\section*{Appendix: Logarithmic threshold transient from trap emission in a polysilicon channel}

The threshold voltage $V_T$ of a cell in a vertical memory string depends on the charge in its storage layer and on the charge in the traps of its polysilicon channel. Here the first is held fixed and the second is followed in time. A positive gate bias fills the channel traps with electrons and is removed at $t=0$. Eight problems derive the subsequent fall of $V_T$ and apply it to a hydrogen-passivated channel.

\paragraph{Model and conventions.}
The cell is an n-channel transistor at constant temperature $T$. The elementary charge is $q>0$, Boltzmann's constant is $k$, and the permittivities $\varepsilon_s$ of the channel and $\varepsilon_{ox}$ of the gate dielectric are absolute. The polysilicon is represented by a homogeneous film over which the traps of grains and grain boundaries are spread uniformly. The depth $W$ of a trap is measured downward from the conduction-band edge. The traps form a band $W_a<W<W_b$ of constant density $D$ per unit volume and unit energy, and all are full at $t=0$. Each holds at most one electron, has degeneracy factor one, and exchanges electrons with the conduction band alone. All other charge, including that of the empty traps, is fixed. Reading the threshold is taken to leave the occupancies unchanged. A fall of the threshold between the times $t_1$ and $t_2$ is counted as positive:
\begin{equation}
\Delta V=V_T(t_1)-V_T(t_2),\qquad 0<t_1<t_2 .
\label{eq:def}
\end{equation}

\subsection*{Problem 1. Threshold of a thin film with trapped charge}

A planar film occupies $0<x<h$. The gate dielectric, of capacitance $C_{ox}$ per area, adjoins it at $x=0$, and the field vanishes at $x=h$. The film holds a uniform density $n_t$ of trapped electrons, or $N=hn_t$ per area. Define $V_T$ as the gate voltage at which the sheet density of free electrons reaches a prescribed subthreshold value. These electrons are nondegenerate, and their charge is omitted from Poisson's equation. Find $dV_T/dN$ and state what makes the film thin.

\paragraph{Solution.}
The trapped electrons contribute $qn_t/\varepsilon_s$ to the curvature $\psi''$ of the electrostatic potential. Two integrations with $\psi'(h)=0$ and $\psi(0)=\psi_s$ give
\begin{equation}
\psi(x)=\psi_s+\psi_0(x)-\frac{qn_t}{\varepsilon_s}\,g(x),
\qquad g(x)=hx-\frac{x^2}{2},
\label{eq:psi}
\end{equation}
where $\psi_0$ is due to the fixed charge and vanishes at $x=0$. Since no field leaves the back of the film, Gauss's law places a charge $+qN$ per area on the gate to balance the trapped electrons. With a constant $V_0$ that collects the work-function difference and the fixed charge,
\begin{equation}
V_G=V_0+\psi_s+\frac{qN}{C_{ox}} .
\label{eq:gate}
\end{equation}
The free sheet density is proportional to $\int_0^h e^{q\psi/kT}dx$. Keeping this integral constant while $n_t$ changes requires $d\psi_s=(q/\varepsilon_s)\langle g\rangle\,dn_t$, where $\langle g\rangle$ is the average of $g$ with the weight $e^{q\psi/kT}$. Hence
\begin{equation}
\frac{dV_T}{dN}=\frac{q}{C_{ox}}(1+\theta),\qquad
\theta=\frac{C_{ox}\langle g\rangle}{\varepsilon_s h}.
\label{eq:theta}
\end{equation}
The function $g$ rises monotonically from $0$ to $h^2/2$, so that
\begin{equation}
0\le\theta\le\theta_{\max}=\frac{C_{ox}h}{2\varepsilon_s}.
\label{eq:thetamax}
\end{equation}
The film is called thin when $\theta_{\max}\ll1$. In this limit
\begin{equation}
\Delta V=\frac{q}{C_{ox}}\,[N(t_1)-N(t_2)] .
\label{eq:thin}
\end{equation}
The loss of trapped electrons lowers the threshold. If $N$ decreases monotonically, the drop in a film of finite thickness lies between the value (\ref{eq:thin}) and $1+\theta_{\max}$ times that value. Below, the drop is evaluated in the thin-film limit unless $\theta_{\max}$ appears.

\subsection*{Problem 2. Emptying of a single level}

A trap of depth $W$ captures electrons at the rate $cn$ when empty, where $n$ is the free-electron density, and emits at the rate $1/\tau(W)$ when full. Take the capture coefficient $c$ to be independent of depth, and both $c$ and $\tau$ to be independent of field and occupancy. Find $\tau(W)$. Then find the occupancy $f(W,t)$ when every emitted electron leaves the cell without being recaptured.

\paragraph{Solution.}
The occupancy obeys
\begin{equation}
\frac{\partial f}{\partial t}=cn\,(1-f)-\frac{f}{\tau(W)} .
\label{eq:rate}
\end{equation}
In equilibrium, with the Fermi level at depth $W_F$ and an effective density of states $N_c$ in the conduction band, $n=N_ce^{-W_F/kT}$ and $(1-f)/f=e^{(W_F-W)/kT}$. Detailed balance makes the right side of Eq.~(\ref{eq:rate}) vanish. The Fermi level cancels, leaving
\begin{equation}
\frac{1}{\tau(W)}=\nu\,e^{-W/kT},\qquad \nu=cN_c .
\label{eq:tau}
\end{equation}
Without recapture the first term of Eq.~(\ref{eq:rate}) is absent, and the solution with $f(W,0)=1$ is
\begin{equation}
f(W,t)=e^{-t/\tau(W)}=\exp\!\left[-e^{(W_d-W)/kT}\right],
\qquad W_d(t)=kT\ln(\nu t).
\label{eq:front}
\end{equation}
Traps with $W_d-W\gg kT$ are empty, and those with $W-W_d\gg kT$ are still full. Time enters through the demarcation depth $W_d$ and nowhere else. The boundary between empty and full traps therefore keeps its shape and moves downward by $kT\ln(t_2/t_1)$ between $t_1$ and $t_2$.

\subsection*{Problem 3. Charge remaining in the band}

Sum the occupancies over the band to obtain $N(t)$ without recapture. Find the rate at which the threshold falls per unit of $\ln t$, and the total fall from $t=0$ to $t\to\infty$.

\paragraph{Solution.}
Write $\tau_a=\tau(W_a)$ and $\tau_b=\tau(W_b)$ for the shortest and longest emission times. The substitution $u=t/\tau(W)$ gives $dW=-kT\,du/u$, and so
\begin{equation}
N(t)=Dh\int_{W_a}^{W_b}f\,dW
=DhkT\left[E_1\!\left(\frac{t}{\tau_b}\right)-E_1\!\left(\frac{t}{\tau_a}\right)\right],
\label{eq:N}
\end{equation}
with the exponential integral $E_1(z)=\int_z^\infty e^{-u}\,du/u$. Since $z\,E_1'(z)=-e^{-z}$, Eq.~(\ref{eq:thin}) gives
\begin{equation}
-\frac{dV_T}{d\ln t}=S\left(e^{-t/\tau_b}-e^{-t/\tau_a}\right),
\qquad S=\frac{qDhkT}{C_{ox}} .
\label{eq:slope}
\end{equation}
The product $DhkT$ is a number per area, so $S$ is a voltage. The bracket is positive because $\tau_b>\tau_a$, and the threshold falls monotonically.

Equation~(\ref{eq:slope}) contains three regimes when $\tau_a\ll\tau_b$. For $t\ll\tau_a$ the bracket is $t(1/\tau_a-1/\tau_b)$ to first order, and the threshold falls linearly in time. For $\tau_a\ll t\ll\tau_b$ the bracket tends to one. For $t\gg\tau_b$ it decays exponentially, as the band is exhausted. For small $z$, $E_1(z)+\ln z$ tends to a constant, so Eq.~(\ref{eq:N}) gives $N(0)=DhkT\ln(\tau_b/\tau_a)=Dh(W_b-W_a)$, the content of the full band. The total fall is finite and equals $qDh(W_b-W_a)/C_{ox}$.

\subsection*{Problem 4. The logarithmic law and its error}

Integrate Eq.~(\ref{eq:slope}) from $t_1$ to $t_2$. Separate the logarithmic term, bound the remainder, and express the range of validity in terms of trap depths.

\paragraph{Solution.}
Adding and subtracting one in the bracket gives
\begin{equation}
\Delta V=S\left[\ln\frac{t_2}{t_1}-\delta\right],\qquad
\delta=\int_{t_1}^{t_2}\left(1-e^{-t/\tau_b}+e^{-t/\tau_a}\right)\frac{dt}{t} .
\label{eq:delta}
\end{equation}
The integrand is positive. On the interval of integration, $1-e^{-t/\tau_b}\le t_2/\tau_b$ and $e^{-t/\tau_a}\le e^{-t_1/\tau_a}$. Therefore
\begin{equation}
0<\frac{\delta}{\ln(t_2/t_1)}\le\frac{t_2}{\tau_b}+e^{-t_1/\tau_a} .
\label{eq:bound}
\end{equation}
Both terms on the right are small in the window $\tau_a\ll t_1<t_2\ll\tau_b$. There the threshold of a thin film with initially full traps, emitting without recapture, is lowered by
\begin{equation}
\boxed{\;\Delta V\simeq\frac{qDhkT}{C_{ox}}\,\ln\frac{t_2}{t_1}\;}
\label{eq:log}
\end{equation}
Because $\delta>0$, this expression is also an upper bound on the thin-film drop for any pair of times.

By Eqs.~(\ref{eq:tau}) and (\ref{eq:front}),
\begin{equation}
W_d(t_1)-W_a=kT\ln\frac{t_1}{\tau_a},\qquad
W_b-W_d(t_2)=kT\ln\frac{\tau_b}{t_2}.
\label{eq:window}
\end{equation}
The window thus requires the moving boundary to stay inside the initially occupied band, away from both edges. It then sweeps an energy interval $kT\ln(t_2/t_1)$ that holds $Dh$ electrons per area and energy, which is the content of Eq.~(\ref{eq:log}). Each decade of time costs $S\ln10$. The quantities $\nu$, $W_a$ and $W_b$ fix the position of the window and do not enter $S$.

\subsection*{Problem 5. The condition for no recapture}

Let a uniform and constant density $n$ of free electrons remain in the film during the wait, so that an empty trap refills at the rate $\Gamma=cn$. Find the threshold drop and the condition under which Eq.~(\ref{eq:log}) survives.

\paragraph{Solution.}
Equation~(\ref{eq:rate}) is linear with constant coefficients. For $f(W,0)=1$ its solution and the time derivative of that solution are
\begin{equation}
f=\frac{\Gamma\tau+e^{-(\Gamma+1/\tau)t}}{1+\Gamma\tau},\qquad
\frac{\partial f}{\partial t}=-e^{-\Gamma t}\,\frac{e^{-t/\tau}}{\tau}.
\label{eq:recap}
\end{equation}
The net rate of emptying is that of Problem~2 multiplied by $e^{-\Gamma t}$. This factor is the same for all depths and can be taken outside the integral over the band. It therefore multiplies the right side of Eq.~(\ref{eq:slope}), which amounts to adding $\Gamma$ to each of the rates $1/\tau_a$ and $1/\tau_b$. Integration gives
\begin{equation}
\Delta V=S\,[G(t_1)-G(t_2)],
\label{eq:full}
\end{equation}
where
\begin{equation}
G(t)=E_1\big[(\Gamma+1/\tau_b)t\big]-E_1\big[(\Gamma+1/\tau_a)t\big].
\label{eq:G}
\end{equation}
The threshold still falls monotonically. With the shifted rates in Eq.~(\ref{eq:delta}), the argument of Problem~4 yields
\begin{equation}
0<\frac{\delta}{\ln(t_2/t_1)}\le\left(\Gamma+\frac{1}{\tau_b}\right)t_2+e^{-t_1/\tau_a}.
\label{eq:bound2}
\end{equation}
The logarithmic law survives if, in addition to the earlier conditions, $cnt_2\ll1$. Recapture and exhaustion of the band both end the transient, on the combined time scale $(\Gamma+1/\tau_b)^{-1}$. Since $G$ vanishes at long times, the entire drop after $t_1$ is $SG(t_1)$.

\subsection*{Problem 6. The channel of a vertical string}

The channel is now a cylindrical shell $R_1<\rho<R_2$ around an uncharged insulating core. The gate stack is represented by one homogeneous dielectric that extends to the gate at $\rho=R_3$. Take the field to be radial, and apply the threshold criterion of Problem~1 to the selected cell, with the other cells of the string acting as conducting leads. Find the quantities that replace $h$, $C_{ox}$ and $\theta_{\max}$.

\paragraph{Solution.}
Refer charges and capacitances to the area of the outer channel surface. Per unit length this area is $2\pi R_2$, the channel volume is $\pi(R_2^2-R_1^2)$, and the coaxial capacitance is $2\pi\varepsilon_{ox}/\ln(R_3/R_2)$. Equation~(\ref{eq:gate}) then holds with $N=h_{\mathrm{eff}}n_t$ and
\begin{equation}
h_{\mathrm{eff}}=\frac{R_2^2-R_1^2}{2R_2},\qquad
C_{ox}=\frac{\varepsilon_{ox}}{R_2\ln(R_3/R_2)} .
\label{eq:cyl}
\end{equation}
By Gauss's law the field vanishes at $R_1$. The function $g$ of Eq.~(\ref{eq:psi}) now solves $(\rho g')'/\rho=-1$ with $g'(R_1)=0$ and $g(R_2)=0$, which gives
\begin{equation}
g(\rho)=\frac{R_2^2-\rho^2}{4}-\frac{R_1^2}{2}\ln\frac{R_2}{\rho},\qquad
\theta_{\max}=\frac{C_{ox}\,g(R_1)}{\varepsilon_s h_{\mathrm{eff}}}.
\label{eq:gcyl}
\end{equation}
The second relation holds because $g$ decreases monotonically from the core outward. For large radii at fixed $h=R_2-R_1$, one finds $h_{\mathrm{eff}}\to h$ and $g(R_1)\to h^2/2$, and Eq.~(\ref{eq:thetamax}) is recovered. The rate equation contains no geometry, so the results of Problems~2 to~5 carry over with $h_{\mathrm{eff}}$ in place of $h$.

\subsection*{Problem 7. Scatter from cell to cell}

A cell of gate length $L$ has the channel volume $\Omega=2\pi R_2h_{\mathrm{eff}}L$. Let the numbers of traps in separate intervals of depth be independent Poisson variables with mean density $D$, and let the traps emit independently and without recapture. Spread the charge of each trapped electron over the cell, so that all have the same effect on the threshold. Find the mean and the standard deviation of the drop.

\paragraph{Solution.}
By Eq.~(\ref{eq:thin}), one emitted electron lowers the threshold by
\begin{equation}
v=\frac{q}{2\pi R_2LC_{ox}} .
\label{eq:step}
\end{equation}
A slice $dW$ holds on average $\mu=\Omega D\,dW$ traps. Each emits between $t_1$ and $t_2$ with the probability $P=f(W,t_1)-f(W,t_2)$. The number of emissions from the slice has the generating function
\begin{equation}
\sum_{j=0}^{\infty}\frac{e^{-\mu}\mu^j}{j!}\,(1-P+Pz)^j=e^{\mu P(z-1)},
\label{eq:gen}
\end{equation}
which is that of a Poisson variable of mean $\mu P$. The generating functions of independent slices multiply. The total number $m$ of emissions is therefore a Poisson variable too, with mean and variance both equal to
\begin{equation}
\bar m=\Omega D\int_{W_a}^{W_b}P\,dW=\Omega DkT\left[\ln\frac{t_2}{t_1}-\delta\right].
\label{eq:mbar}
\end{equation}
The mean drop $v\bar m$ coincides with Eq.~(\ref{eq:delta}), so the continuous transient describes the average over cells. The standard deviation is
\begin{equation}
\sigma=v\sqrt{\bar m},\qquad \frac{\sigma}{\Delta V}=\frac{1}{\sqrt{\bar m}} .
\label{eq:sigma}
\end{equation}

\subsection*{Problem 8. A hydrogen-passivated channel}

Represent hydrogen passivation by the assumption that each trap is removed independently with a probability $p$, whatever its depth, while all other parameters stay the same. The density then falls from $D_0$ to $D=(1-p)D_0$. The following values are assumed parameters of a model cell, and all results are those of this model.

The radii are $R_1=30$~nm, $R_2=35$~nm and $R_3=50$~nm, and the gate length is $L=40$~nm. The relative permittivities are $4$ for the dielectric and $12$ for the channel. The band extends from $W_a=0.20$~eV to $W_b=0.55$~eV, with $D_0=5 \times 10^{18}$~cm$^{-3}$\,eV$^{-1}$ and $p=0.8$. The kinetic parameters are $c=1 \times 10^{-10}$~cm$^3$\,s$^{-1}$ and $N_c=3 \times 10^{19}$~cm$^{-3}$, and the free density during the wait is $n=1 \times 10^{10}$~cm$^{-3}$.

At $T=300$~K the threshold is read at $t_1=0.01$~ms and again at $t_2=10$~ms. (a) Check the conditions of the logarithmic law. (b) Find the drop with and without passivation, and follow it to other delays. (c) Find a value of $p$ that is sufficient to keep the mean drop within $V_{\max}=60$~mV. (d) Find the scatter among cells.

\paragraph{Solution.}
(a) Equations~(\ref{eq:cyl}) and (\ref{eq:gcyl}) give $h_{\mathrm{eff}}=4.64$~nm, $\varepsilon_{ox}/C_{ox}=12.5$~nm and $\theta_{\max}=0.0683$. The thickness of the film thus adds at most $6.8$\,\% to the drop. Equation~(\ref{eq:tau}) gives $\tau_a=763$~ns and $\tau_b=0.579$~s, and the refilling rate is $\Gamma=1.0$~s$^{-1}$. Consequently $t_1/\tau_a=13.1$ and $(\Gamma+1/\tau_b)t_2=0.0273$. Equation~(\ref{eq:bound2}) limits the relative error of the logarithm to $2.7$\,\%, and Eq.~(\ref{eq:full}) puts it at $0.39$\,\%. None of these quantities contains $D$, so passivation leaves the window and the relative errors unchanged.

(b) Without passivation, Eq.~(\ref{eq:slope}) gives $S_0=33.9$~mV, or $78.0$~mV per decade. With passivation,
\begin{equation}
\Delta V\simeq S_H\ln\frac{t_2}{t_1},\qquad
S_H=(1-p)S_0=\frac{q(1-p)D_0h_{\mathrm{eff}}kT}{C_{ox}},
\label{eq:pass}
\end{equation}
so that $S_H=6.78$~mV, or $15.6$~mV per decade. The drop between the two reads shrinks from $234$~mV to $46.8$~mV. The table lists $\Delta V$ in mV for several delays at the same $t_1$.

\begin{center}
\begin{tabular}{rcccc}
\hline
 & \multicolumn{2}{c}{Unpassivated} & \multicolumn{2}{c}{Passivated}\\
$t_2$ (ms) & Eq.~(\ref{eq:log}) & Eq.~(\ref{eq:full}) & Eq.~(\ref{eq:log}) & Eq.~(\ref{eq:full})\\
\hline
$1$ & $156.1$ & $156.0$ & $31.2$ & $31.2$\\
$10$ & $234.1$ & $233.2$ & $46.8$ & $46.6$\\
$100$ & $312.2$ & $303.5$ & $62.4$ & $60.7$\\
$1000$ & $390.2$ & $336.0$ & $78.0$ & $67.2$\\
\hline
\end{tabular}
\end{center}

In the last row $(\Gamma+1/\tau_b)t_2=2.73$, which is outside the window, and the logarithm exceeds Eq.~(\ref{eq:full}) by $16$\,\%. For $t_2\to\infty$ the drop tends to $337$~mV without passivation and to $67.3$~mV with it.

How long does the drop follow the logarithm? The figure compares Eqs.~(\ref{eq:log}) and (\ref{eq:full}) as functions of $t_2$, at $t_1=0.01$~ms and $T=300$~K, for the unpassivated channel and for $p=0.8$. In both channels the full result follows the straight line until $t_2$ approaches $(\Gamma+1/\tau_b)^{-1}=367$~ms and then levels off, so passivation scales the drop by $1-p$ without changing the time at which the transient ends.

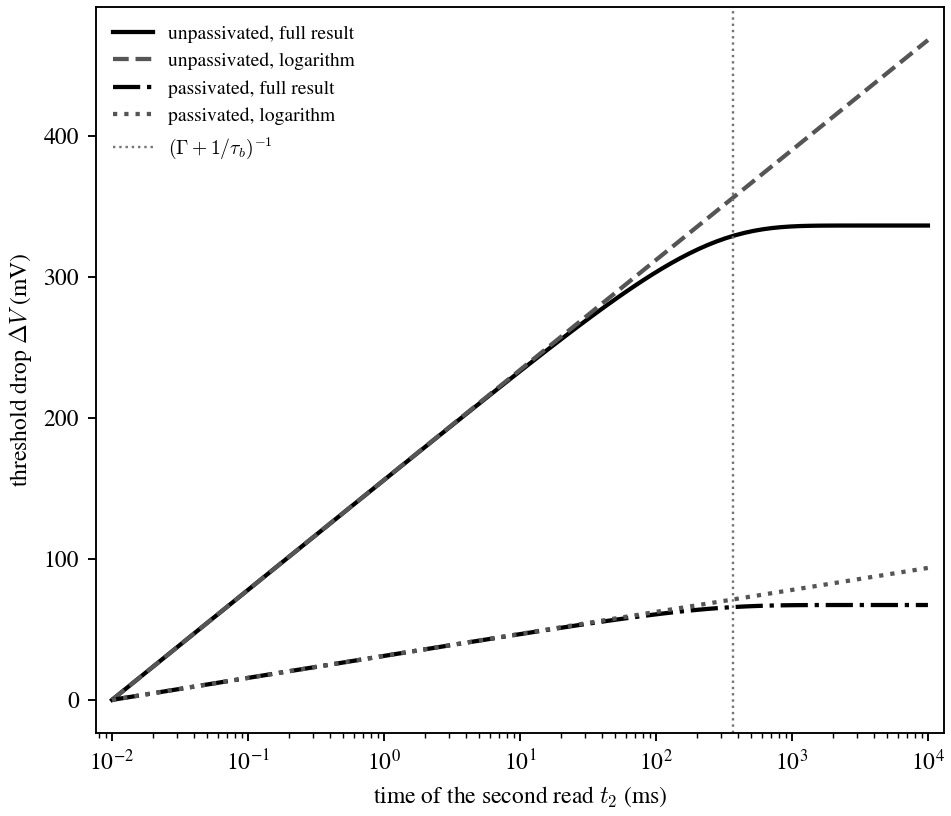

(c) The band edges and recapture reduce the drop below the logarithm, and the film thickness raises it by a factor of at most $1+\theta_{\max}$. The mean drop therefore stays within $V_{\max}$ if
\begin{equation}
p\ge1-\frac{V_{\max}}{(1+\theta_{\max})\,S_0\ln(t_2/t_1)} .
\label{eq:pmin}
\end{equation}
For the two prescribed reads the right side is $0.760$, corresponding to $D=1.2 \times 10^{18}$~cm$^{-3}$\,eV$^{-1}$. The assumed passivation meets this condition, with a mean drop of at most $50.0$~mV.

(d) Independent removal of traps preserves the Poisson distribution, by Eq.~(\ref{eq:gen}) with $P=1-p$. Under the premises of Problem~7, a thin film without recapture, one electron is worth $v=6.42$~mV. The mean number emitted between the reads falls from $36.4$ to $7.28$, and the standard deviation falls from $38.7$~mV to $17.3$~mV. A cell exceeds $V_{\max}$ when it emits more than $M=\lfloor V_{\max}/v\rfloor=9$ electrons. The fraction of such cells is
\begin{equation}
P_{>}=1-e^{-\bar m}\sum_{m=0}^{M}\frac{\bar m^{m}}{m!},
\label{eq:tail}
\end{equation}
which is $20$\,\% for the passivated channel, although its mean drop lies within the limit. Passivation multiplies the mean logarithmic transient by $1-p$ and its standard deviation by $\sqrt{1-p}$, so the relative scatter rises from $17$\,\% to $37$\,\%.